# Energy relaxation length of electrons in a gas

An electron that has gained energy in one part of a discharge carries it elsewhere while collisions drain it. The energy relaxation length $\lambda$ measures how far. This guide derives

$$\lambda=\sqrt{\frac{D}{\delta\,\nu}}=\frac{L}{\sqrt{3\delta}},\qquad \lambda\simeq L\sqrt{\frac{M}{6m}}\ \text{ for elastic collisions,}$$

and the condition on $\lambda$ for local kinetics. At each **Predict** prompt, write down your answer before reading on.

## Premises and symbols

An electron has mass $m$, speed $v$ and kinetic energy $E=mv^2/2$. The gas atoms have mass $M\gg m$ and number density $n$.

1. The atoms are at rest before each collision.
2. The collision cross-section $\sigma$ does not depend on energy. The mean free path $L=1/(n\sigma)$ is then a constant, and the collision frequency is $\nu=v/L$.
3. Each collision sends the electron in a random direction, isotropically and independently of its earlier path.
4. A collision removes on average a constant fraction $\delta\ll1$ of the energy. The energy after $N$ collisions is represented by its mean.
5. Electrons are released isotropically at energy $E_0$ by a heating process. Afterwards no field does work on them.
6. The gas fills a slab $0<x<H$ whose walls reflect electrons specularly, without loss.

## Step 1: How many collisions drain the energy?

The mean energy after $N$ collisions is $E_0(1-\delta)^N$. Let $s$ count the e-folds of energy lost, so that $E=E_0e^{-s}$.

**Predict:** how many collisions correspond to $s$?

Setting $(1-\delta)^N=e^{-s}$ gives

$$N=\frac{s}{-\ln(1-\delta)}\simeq\frac{s}{\delta},$$

because $-\ln(1-\delta)=\delta+\delta^2/2+\dots$ and $\delta\ll1$. One e-fold takes $1/\delta$ collisions.

In terms of time, $\nu$ collisions per second each remove the fraction $\delta$, so

$$\frac{dE}{dt}=-\delta\nu E,\qquad \tau_E=\frac{1}{\delta\nu}.$$

Here $\tau_E$ is the energy loss time at the current speed.

## Step 2: How far does one flight carry the electron?

The length $\ell$ of a free flight has the probability density $e^{-\ell/L}/L$. Its direction cosine $\mu$ along $x$ is uniform between $-1$ and $1$. The displacement along $x$ is $\Delta x=\ell\mu$.

**Predict:** is $\langle\Delta x^2\rangle$ equal to $L^2/3$?

It is twice that, because the flight lengths are spread out:

$$\langle \ell^2\rangle=\int_0^\infty \ell^2\,\frac{e^{-\ell/L}}{L}\,d\ell=2L^2,\qquad
\langle\mu^2\rangle=\frac12\int_{-1}^{1}\mu^2\,d\mu=\frac13,$$

$$\langle\Delta x^2\rangle=\frac{2L^2}{3}.$$

Successive flights are independent and have zero mean, so their mean squares add. At fixed speed, a long time $t$ contains $\nu t$ flights on average. The diffusion coefficient $D$, defined by $\langle x^2\rangle=2Dt$ in an unbounded gas, is therefore

$$D=\frac{\nu}{2}\,\frac{2L^2}{3}=\frac{\nu L^2}{3}=\frac{vL}{3}.$$

## Step 3: Combine diffusion with energy loss

Define the energy relaxation length by $\lambda^2=D\tau_E$.

**Predict:** the electron slows down as it loses energy. Does $\lambda$ change with it?

Insert $D$ and $\tau_E$:

$$\lambda^2=\frac{D}{\delta\nu}=\frac{\nu L^2/3}{\delta\nu}=\frac{L^2}{3\delta}.$$

The frequency cancels. Under premises 2 and 4, $\lambda$ is the same at every speed.

Counting flights gives a second reading of this length. During one e-fold of energy there are $1/\delta$ flights, so in an unbounded gas

$$\langle x^2\rangle=\frac1\delta\,\frac{2L^2}{3}=2\lambda^2.$$

The root-mean-square displacement along one axis is thus $\sqrt2\,\lambda$. The factor $\sqrt2$ belongs to the convention $\lambda^2=D\tau_E$.

## Step 4: Find $\delta$ for elastic collisions

Let an electron with velocity $\mathbf v$ strike an atom at rest. The centre of mass moves with velocity $m\mathbf v/(m+M)$. An elastic collision turns the relative velocity into a new direction $\hat{\mathbf n}$ and preserves its magnitude $v$. The electron leaves with

$$\mathbf v'=\frac{m\mathbf v+Mv\,\hat{\mathbf n}}{m+M}.$$

With $\chi$ the angle between $\hat{\mathbf n}$ and $\mathbf v$, squaring gives

$$\frac{v'^2}{v^2}=\frac{m^2+M^2+2mM\cos\chi}{(m+M)^2}.$$

Since $(m+M)^2=m^2+M^2+2mM$, the fractional energy loss is

$$1-\frac{v'^2}{v^2}=\frac{2mM}{(m+M)^2}\,(1-\cos\chi).$$

**Predict:** what remains after averaging over isotropic $\hat{\mathbf n}$?

The average of $\cos\chi$ vanishes, so

$$\delta=\frac{2mM}{(m+M)^2}\simeq\frac{2m}{M}.$$

To leading order in $m/M$ the outgoing velocity is $v\hat{\mathbf n}$, which agrees with premise 3. Substitution into $\lambda=L/\sqrt{3\delta}$ yields

$$\lambda=L\,\frac{m+M}{\sqrt{6mM}}\simeq L\sqrt{\frac{M}{6m}}.$$

Premise 4 can now be checked for elastic collisions. One collision multiplies the energy by $f=1-\delta(1-\cos\chi)$, for which

$$\langle f\rangle=1-\delta,\qquad \langle f^2\rangle=(1-\delta)^2+\frac{\delta^2}{3}.$$

For independent collisions the relative variance of the energy after $1/\delta$ of them is

$$\left[1+\frac{\delta^2}{3(1-\delta)^2}\right]^{1/\delta}-1\simeq\frac{\delta}{3}.$$

This is small because $\delta\ll1$, so the energy stays close to its mean.

## Step 5: When does the energy distribution follow the local heating?

Let the release rate per volume vary across the slab as

$$S(x)=S_0\,[1+a\cos kx],\qquad k=\frac{j\pi}{H},\quad j=1,2,\dots,\quad |a|<1.$$

The length $1/k$ is the gradient length of this pattern. It represents the gradient length of the heating field. Kinetics are called local here if electrons that have lost one e-fold of energy still show the modulation $a$ nearly undiminished.

The walls can be removed by unfolding. Reflect the slab at each wall repeatedly, so that a reflected path becomes a straight one. The function $\cos kx$ continues smoothly into this extended space, since it is even about both $x=0$ and $x=H$.

**Predict:** what does one free flight do to the pattern $\cos kx$?

Displacements $\Delta x$ and $-\Delta x$ are equally likely, and

$$\tfrac12\left[\cos k(x+\Delta x)+\cos k(x-\Delta x)\right]=\cos kx\,\cos k\Delta x.$$

The pattern keeps its shape and is multiplied by $\varphi=\langle\cos k\Delta x\rangle$. With $q=kL$, integration over the flight length and then over direction gives

$$\varphi=\frac12\int_{-1}^{1}d\mu\int_0^\infty \frac{e^{-\ell/L}}{L}\cos(k\ell\mu)\,d\ell
=\frac12\int_{-1}^{1}\frac{d\mu}{1+q^2\mu^2}=\frac{\arctan q}{q}.$$

After $N=s/\delta$ collisions the modulation is

$$a_s=a\left(\frac{\arctan q}{q}\right)^{s/\delta}.$$

This expression does not require the flights to be short compared with the pattern.

For small $q$, $\arctan q/q=1-q^2/3+\dots$, so $\ln\varphi\simeq-q^2/3$. Because $q^2/(3\delta)=k^2L^2/(3\delta)=k^2\lambda^2$,

$$a_s\to a\,e^{-k^2\lambda^2s}\qquad(\delta\to0\ \text{at fixed } k\lambda).$$

**Predict:** what must hold for the modulation to survive one e-fold of energy loss?

Survival requires $\varphi^{1/\delta}$ to be close to 1, hence $1-\varphi\ll\delta$. As $\delta\ll1$, this forces $q$ to be small, and then $1-\varphi\simeq q^2/3$. The requirement becomes $q^2/(3\delta)\ll1$, that is

$$\lambda\ll\frac1k.$$

The relaxation length must be much smaller than the gradient length. The gap sets a condition of its own: the longest-wave pattern that fits between the walls has $k=\pi/H$, so no nonuniform pattern is preserved unless

$$\lambda\ll\frac{H}{\pi}.$$

If instead $k\lambda\gg1$, the modulation disappears before the energy has fallen by one e-fold. Electrons that have lost one e-fold of energy are then spread almost evenly across the slab, despite the modulated release.

## Numerical illustration: argon in an inductive etcher

Take argon at 10 mTorr in a chamber of height $H=$ 10 cm, with atomic mass $M=$ 39.948 amu. The model uses an assumed gas temperature of 300 K and an assumed constant cross-section of 0.15 nm². It treats electrons that collide elastically, after their release from the heating region. The results belong to this model.

**Predict:** is the relaxation length shorter or longer than the chamber height?

The ideal gas law $n=p/(k_BT)$, with pressure $p$, gas temperature $T$ and Boltzmann constant $k_B$, gives the density. The formulas above give the rest.

| Quantity | Value |
|---|---|
| Gas density $n$ | 3.22 × 10²⁰ m⁻³ |
| Mean free path $L=1/(n\sigma)$ | 2.07 cm |
| Energy fraction lost per collision $\delta$ | 2.75 × 10⁻⁵ |
| Collisions per e-fold of energy $1/\delta$ | 3.64 × 10⁴ |
| Relaxation length $\lambda=L/\sqrt{3\delta}$ | 228 cm |
| Required upper scale $H/\pi$ | 3.18 cm |

The relaxation length is more than ten times the chamber height. It therefore describes the unfolded path, in which the electron meets the walls repeatedly.

For the longest-wave pattern, $q=\pi L/H=$ 0.651. This is not a small number, so the full factor $\arctan q/q$ is used in place of its small-$q$ form. The modulation falls by a factor $e$ after

$$N_{\text{mix}}=\frac{1}{\ln(q/\arctan q)}$$

collisions, which is 8.3 here. In that many collisions the electron loses a fraction $1-(1-\delta)^{N_{\text{mix}}}=$ 2.3 × 10⁻⁴ of its energy. The heating pattern is erased long before the energy relaxes, and the electron kinetics in this model are nonlocal.

The number of collisions $N_{\text{mix}}$ that reduces the longest-wave modulation by a factor $e$ is plotted against the argon pressure, with $H=$ 10 cm, the gas temperature 300 K and the cross-section 0.15 nm² held fixed. It rises with pressure and reaches the $1/\delta$ collisions of one energy e-fold near 720 mTorr, where $\lambda=H/\pi$; local kinetics require pressures well above this crossing. The small-$q$ form $3/q^2$ merges with the full result at high pressure but falls below it at low pressure, where the flights are no longer short compared with the pattern.

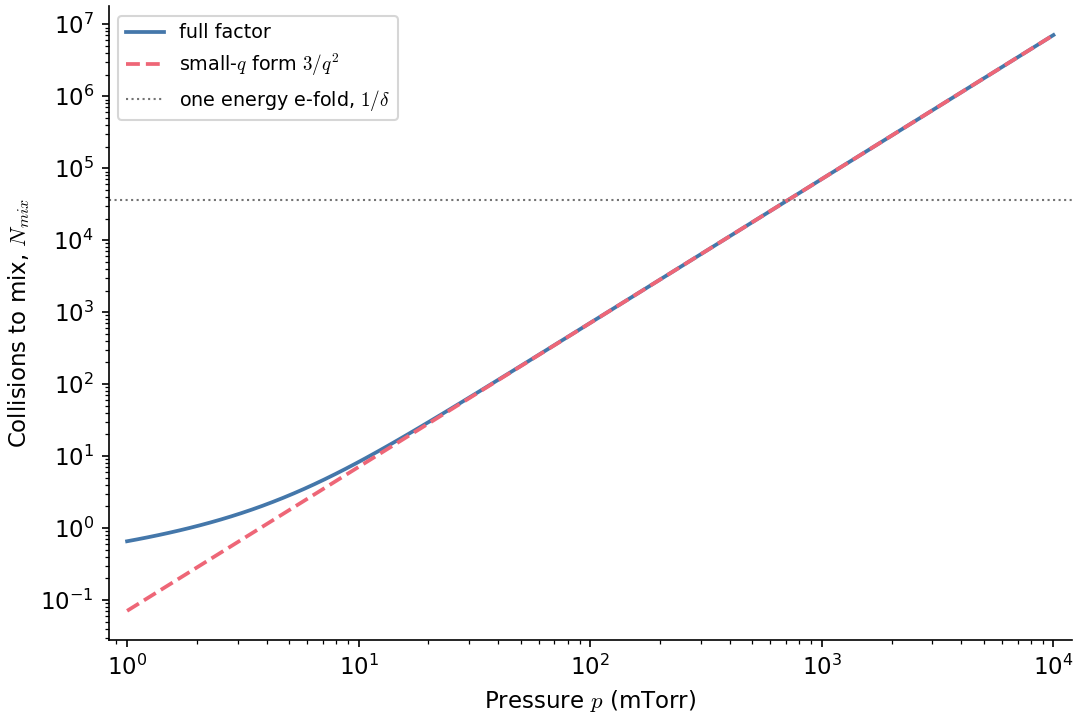

